# Potential taken up by a floating guard ring

**Conventions.** A heavily doped p region, the main junction, ends at $x=0$. Uniform n-type material with donor density $N$ and permittivity $\varepsilon$ fills $x>0$, and a floating ring sits at $x=s$. All quantities vary along $x$ alone. The elementary charge is $q>0$. The potential $\varphi$ is zero at the main junction and $V>0$ in the neutral n material, so $V$ is the total voltage across the depletion layer, built-in part included. Donors in the depletion layer are fully ionised, mobile carriers there are left out, and the n material extends beyond the depletion edge. The ring is an isolated conductor, and the contact potential between ring and semiconductor is set to zero. Its net charge is zero except in Problem 5.

The symbol $F=d\varphi/dx$ denotes the field magnitude. The field vector has the component $E_x=-F$ and points towards the p region.

## 1. On the words "one-sided"

**Problem.** Find the field and the depletion width $W$ without the ring. Show which limit allows the whole voltage to be assigned to the n side.

**Solution.** Poisson's equation in the depleted n material is

$$\frac{d^2\varphi}{dx^2}=-\frac{qN}{\varepsilon},\qquad 0<x<W .$$

The neutral material beyond $W$ carries no field, which fixes $F(W)=0$. One integration gives

$$F(x)=\frac{qN}{\varepsilon}(W-x),$$

and a second one, with $\varphi(0)=0$, gives

$$\varphi(x)=\frac{qN}{\varepsilon}\left(Wx-\frac{x^2}{2}\right).$$

Setting $\varphi(W)=V$ yields

$$V=\frac{qNW^2}{2\varepsilon},\qquad W=\sqrt{\frac{2\varepsilon V}{qN}} .$$

Now let the p side have a finite acceptor density $N_A$. Its depletion width $x_p$ follows from charge balance, $N_Ax_p=NW$. The voltage across it is

$$\frac{qN_Ax_p^2}{2\varepsilon}=\frac{N}{N_A}\,\frac{qNW^2}{2\varepsilon}.$$

The p side therefore takes the fraction $N/N_A$ of the n-side voltage. "One-sided" means the limit $N/N_A\to0$, in which this share vanishes.

## 2. On the two terms of the ring formula

**Problem.** The depletion edge has passed the ring, so $W\ge s$, and the ring is thin enough to leave the field unchanged. Find the ring potential $U=\varphi(s)$, and say what each term means.

**Solution.** The ring takes the potential of the place where it sits. Integrating the field from the junction to the ring gives

$$U=\int_0^s F\,dx=\frac{qN}{\varepsilon}\left(Ws-\frac{s^2}{2}\right).$$

Inserting $W$ from Problem 1 gives

$$\boxed{\,U=s\sqrt{\frac{2qNV}{\varepsilon}}-\frac{qNs^2}{2\varepsilon}\,}\qquad (W\ge s).$$

The square root is the field at the main junction, $F(0)=qNW/\varepsilon$. The first term is thus the voltage that the gap would take if this peak field filled it uniformly. The second term corrects for the linear fall of the field across the gap.

The sign is positive: under reverse bias the ring lies above the main p region and below the neutral n material.

The second term is itself a voltage with a meaning. Define

$$V_s=\frac{qNs^2}{2\varepsilon}.$$

By Problem 1 this is the total voltage at which $W=s$. In terms of it,

$$U=2\sqrt{VV_s}-V_s=V-\left(\sqrt V-\sqrt{V_s}\right)^2 .$$

The squared bracket is the voltage left between the ring and the neutral n material. Since $s/W=\sqrt{V_s/V}$, the ring's share of the voltage is

$$\frac UV=1-\left(1-\frac sW\right)^2 .$$

Two shortcuts bracket this result. The peak field times $s$ exceeds $U$ by $V_s$. The mean field $V/W$ times $s$ falls below $U$ by $V(s/W)(1-s/W)$ when $s<W$.

## 3. On the condition "once the depletion edge reaches it"

**Problem.** Find the ring potential for $V<V_s$. Decide whether $U(V)$ has a step or a kink at $V=V_s$, and show what goes wrong if the boxed formula is used below that voltage.

**Solution.** For $V<V_s$ the depletion edge lies between junction and ring. The ring then sits in neutral, field-free n material and shares its potential:

$$U=V\qquad (V\le V_s).$$

At $V=V_s$ the boxed formula gives $2V_s-V_s=V_s$, so there is no step. Above $V_s$ the slope is

$$\frac{dU}{dV}=\sqrt{\frac{V_s}{V}}=\frac sW ,$$

which equals 1 at $V=V_s$. This matches the slope below, so there is no kink either. The second derivative does jump, from 0 to $-1/(2V_s)$.

The smooth join hides the change of regime, but the boxed formula fails below it. There it would give $V-(\sqrt V-\sqrt{V_s})^2$, which is less than $V$. For $V<V_s/4$ it would even be negative, although the potential nowhere falls below that of the main junction. The cause is that the parabola $\varphi(x)$ has been continued past its vertex at $x=W$, where the donors are neutralised and the parabola no longer solves the problem.

The two curves meet at $V=V_s$ without a kink and coincide above it. They show the ring potential and the boxed formula continued to all voltages, both in units of $V_s$, with doping, permittivity and spacing held fixed. Below $V_s$ the ring potential follows the straight line $U=V$, while the boxed formula falls away from it and becomes negative for $V<V_s/4$.

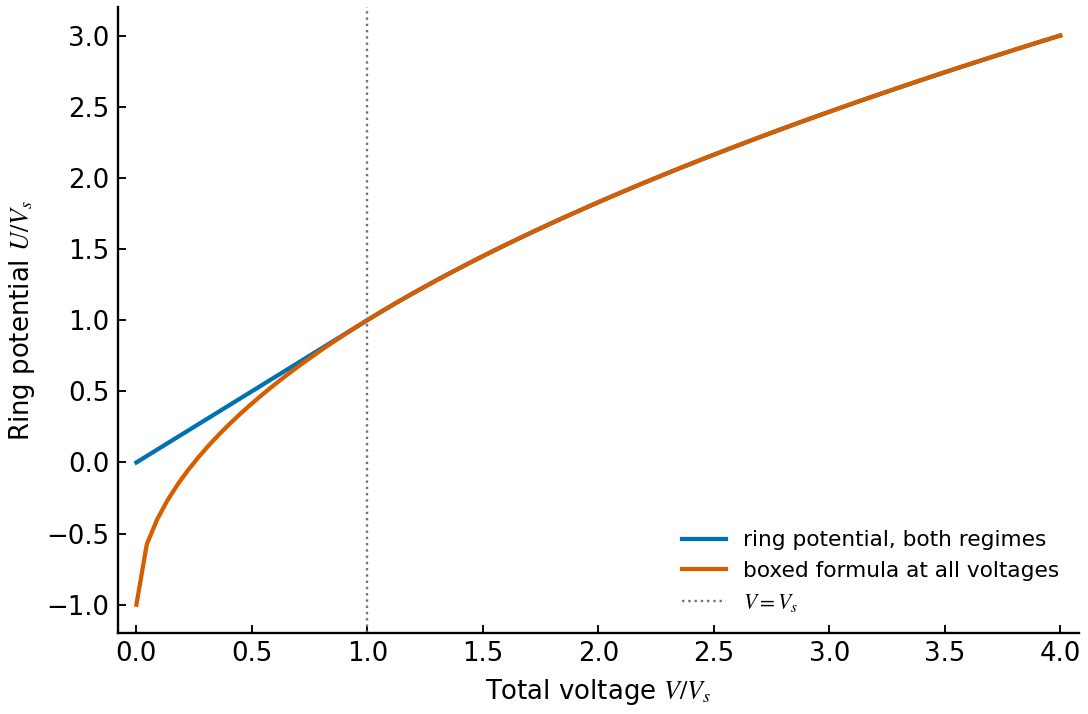

Above $V_s$ the ring potential keeps rising with $V$, but each added volt raises it by $s/W<1$ volt. The remainder falls between the ring and the neutral n material.

## 4. On the word "narrow"

**Problem.** Give the ring a finite width $w$, so that it occupies $s<x<s+w$ and replaces the donors there. It is still a conductor without net charge. Find its potential and the new position $X$ of the depletion edge.

**Solution.** Gauss's law across an object without net charge gives the same field on both sides, $F(s)=F(s+w)$. Inside the conductor the field is zero. Outside the ring the field still has the slope $-qN/\varepsilon$. With $L=X-w$, the total length of depleted semiconductor,

$$F=\frac{qN}{\varepsilon}(L-x)\quad(0<x<s),$$

$$F=\frac{qN}{\varepsilon}(L+w-x)\quad(s+w<x<X).$$

The total voltage is the sum of the two integrals:

$$V=\frac{qN}{\varepsilon}\left[Ls-\frac{s^2}{2}+\frac{(L-s)^2}{2}\right]=\frac{qNL^2}{2\varepsilon}.$$

Hence $L=W$, the same length as without the ring. The integral over the gap is then the one of Problem 2, and $U$ does not depend on $w$. The depletion edge moves out to $X=W+w$.

In this model, narrowness is needed for the position of the edge and not for the ring potential. What the potential does require is zero net charge. The two faces of the ring are charged, with areal densities

$$+qN(W-s)\ \text{on the inner face},\qquad -qN(W-s)\ \text{on the outer face}.$$

They cancel in the sum, and they keep the field out of the conductor.

## 5. On the charge that the ring may hold

**Problem.** A thin ring holds a net charge $\sigma$ per unit area of the plane $x=s$. The total voltage $V$ is fixed, the depletion edge $W_\sigma$ lies beyond the ring, and the gap stays depleted. Find the ring potential and the field at the main junction.

**Solution.** Gauss's law adds $\sigma/\varepsilon$ to the field in the gap:

$$F=\frac{qN(W_\sigma-x)+\sigma}{\varepsilon}\quad(0<x<s),\qquad F=\frac{qN(W_\sigma-x)}{\varepsilon}\quad(s<x<W_\sigma).$$

Integration over both parts gives

$$V=\frac{qNW_\sigma^2}{2\varepsilon}+\frac{\sigma s}{\varepsilon},\qquad W_\sigma=\sqrt{W^2-\frac{2\sigma s}{qN}} ,$$

where $W$ is the width for $\sigma=0$. The ring potential is $V$ minus the voltage beyond the ring:

$$U_\sigma=V-\frac{qN}{2\varepsilon}(W_\sigma-s)^2 .$$

Its derivative at $\sigma=0$ is

$$\left.\frac{dU_\sigma}{d\sigma}\right|_{0}=\frac{s}{\varepsilon}\left(1-\frac sW\right)=\left[\frac{\varepsilon}{s}+\frac{\varepsilon}{W-s}\right]^{-1}.$$

The bracket is the sum of two areal capacitances, one from the ring to the main junction and one from the ring to the depletion edge.

The gap contains the same donors whatever the ring holds, so its field keeps the same slope. Integration over the gap therefore gives

$$U_\sigma=sF(0)-V_s$$

for every allowed $\sigma$. A change of the ring potential by $\delta U$ thus changes the junction field by $\delta U/s$.

This settles what the ring does to the field at the main junction in one dimension. Without net charge it leaves $F(0)=qNW/\varepsilon$ unchanged, wherever it sits. Negative net charge lowers both the ring potential and the field at the main junction. Positive net charge raises both.

## 6. On choosing the spacing

**Problem.** For a ring without net charge, find the spacing that gives it a chosen share $f=U/V$ with $0<f<1$. Then compare the effects of small relative errors in spacing and in doping at fixed $V$.

**Solution.** The share from Problem 2 gives $(1-s/W)^2=1-f$. Since $s\le W$, the positive root applies:

$$s=W\left(1-\sqrt{1-f}\right).$$

For half the voltage the spacing is $W(1-1/\sqrt2)$, which is less than half the depletion width because the field is strongest next to the junction.

For the errors, start from $U=2\sqrt{VV_s}-V_s$ with $V_s\propto Ns^2$. Then

$$N\frac{\partial U}{\partial N}=\sqrt{VV_s}-V_s,\qquad s\frac{\partial U}{\partial s}=2\left(\sqrt{VV_s}-V_s\right).$$

To first order, a relative error in spacing counts twice as much as the same relative error in doping. Both derivatives are positive for $V>V_s$, so a wider gap or a higher doping raises the ring potential. Dividing the second one by $s$ gives $\partial U/\partial s=qN(W-s)/\varepsilon$, the local field at the ring.

## 7. On the numbers for a gallium nitride diode

**Problem.** A vertical GaN diode at 300 K has a donor density of 2 × 10¹⁶ cm⁻³, a ring spacing of 1 µm and a reverse bias of 600 V. The wafer is cut so that the crystal's c axis lies in the surface, and the spacing is measured along that axis. Find the ring potential. Include the uncertainty from the unknown built-in voltage and the effect of electrons held on the ring.

**Solution.** The field of the model lies along c, so the static dielectric constant parallel to c applies. Its compiled value is 10.4 (Ioffe Institute).

*Has the edge reached the ring?* The voltage needed is

$$V_s=\frac{qNs^2}{2\varepsilon},$$

which gives 17.4 V. The bias exceeds this, so the boxed formula applies.

*Ring potential.* First set $V$ equal to the bias. The depletion width is 5.87 µm and the field at the main junction is 204 V/µm. The first term of the formula is 204.3 V, and subtracting $V_s$ leaves

$$U=s\sqrt{\frac{2qNV}{\varepsilon}}-\frac{qNs^2}{2\varepsilon},$$

with the value 186.9 V. The remaining 413.1 V fall between the ring and the neutral n material.

The same diode at other total voltages shows both regimes:

| Total voltage $V$ (V) | Ring potential $U$ (V) | Share $U/V$ |
|---|---|---|
| 10 | 10 | 1 |
| 100 | 66.0 | 0.660 |
| 300 | 127 | 0.424 |
| 600 | 187 | 0.312 |

In the first row the depletion edge has not reached the ring, and $U=V$. In the other rows the ring potential rises while its share falls.

*Built-in voltage.* The total voltage is the bias plus $V_{bi}$. Let the equilibrium Fermi level lie inside the band gap on both sides of the junction, nearer the conduction band on the n side than on the p side. Then

$$qV_{bi}=E_g-(E_c-E_F)_n-(E_F-E_v)_p ,$$

and therefore $0<V_{bi}<E_g/q$. The compiled gap is 3.44 eV (Wing 2021). Because $U$ rises with $V$, the ring potential lies between 186.9 V and 187.5 V. The built-in voltage shifts it by less than one volt.

*Spacing.* With $V$ again equal to the bias, each additional nanometre of spacing raises the ring by 0.170 V to first order. Half the voltage would fall across the gap at a spacing of 1.72 µm.

*Electrons on the ring.* Let the ring hold an assumed net density of 10¹² electrons per cm², so that $\sigma$ is negative. Problem 5 then gives a depletion width of 5.96 µm and a ring potential of 172.5 V. The ring has dropped by 14.5 V. The field at the main junction has dropped by this voltage divided by $s$, to 190 V/µm.

*Result.* Without net charge on the ring, the model places it 186.9 to 187.5 V above the main p region.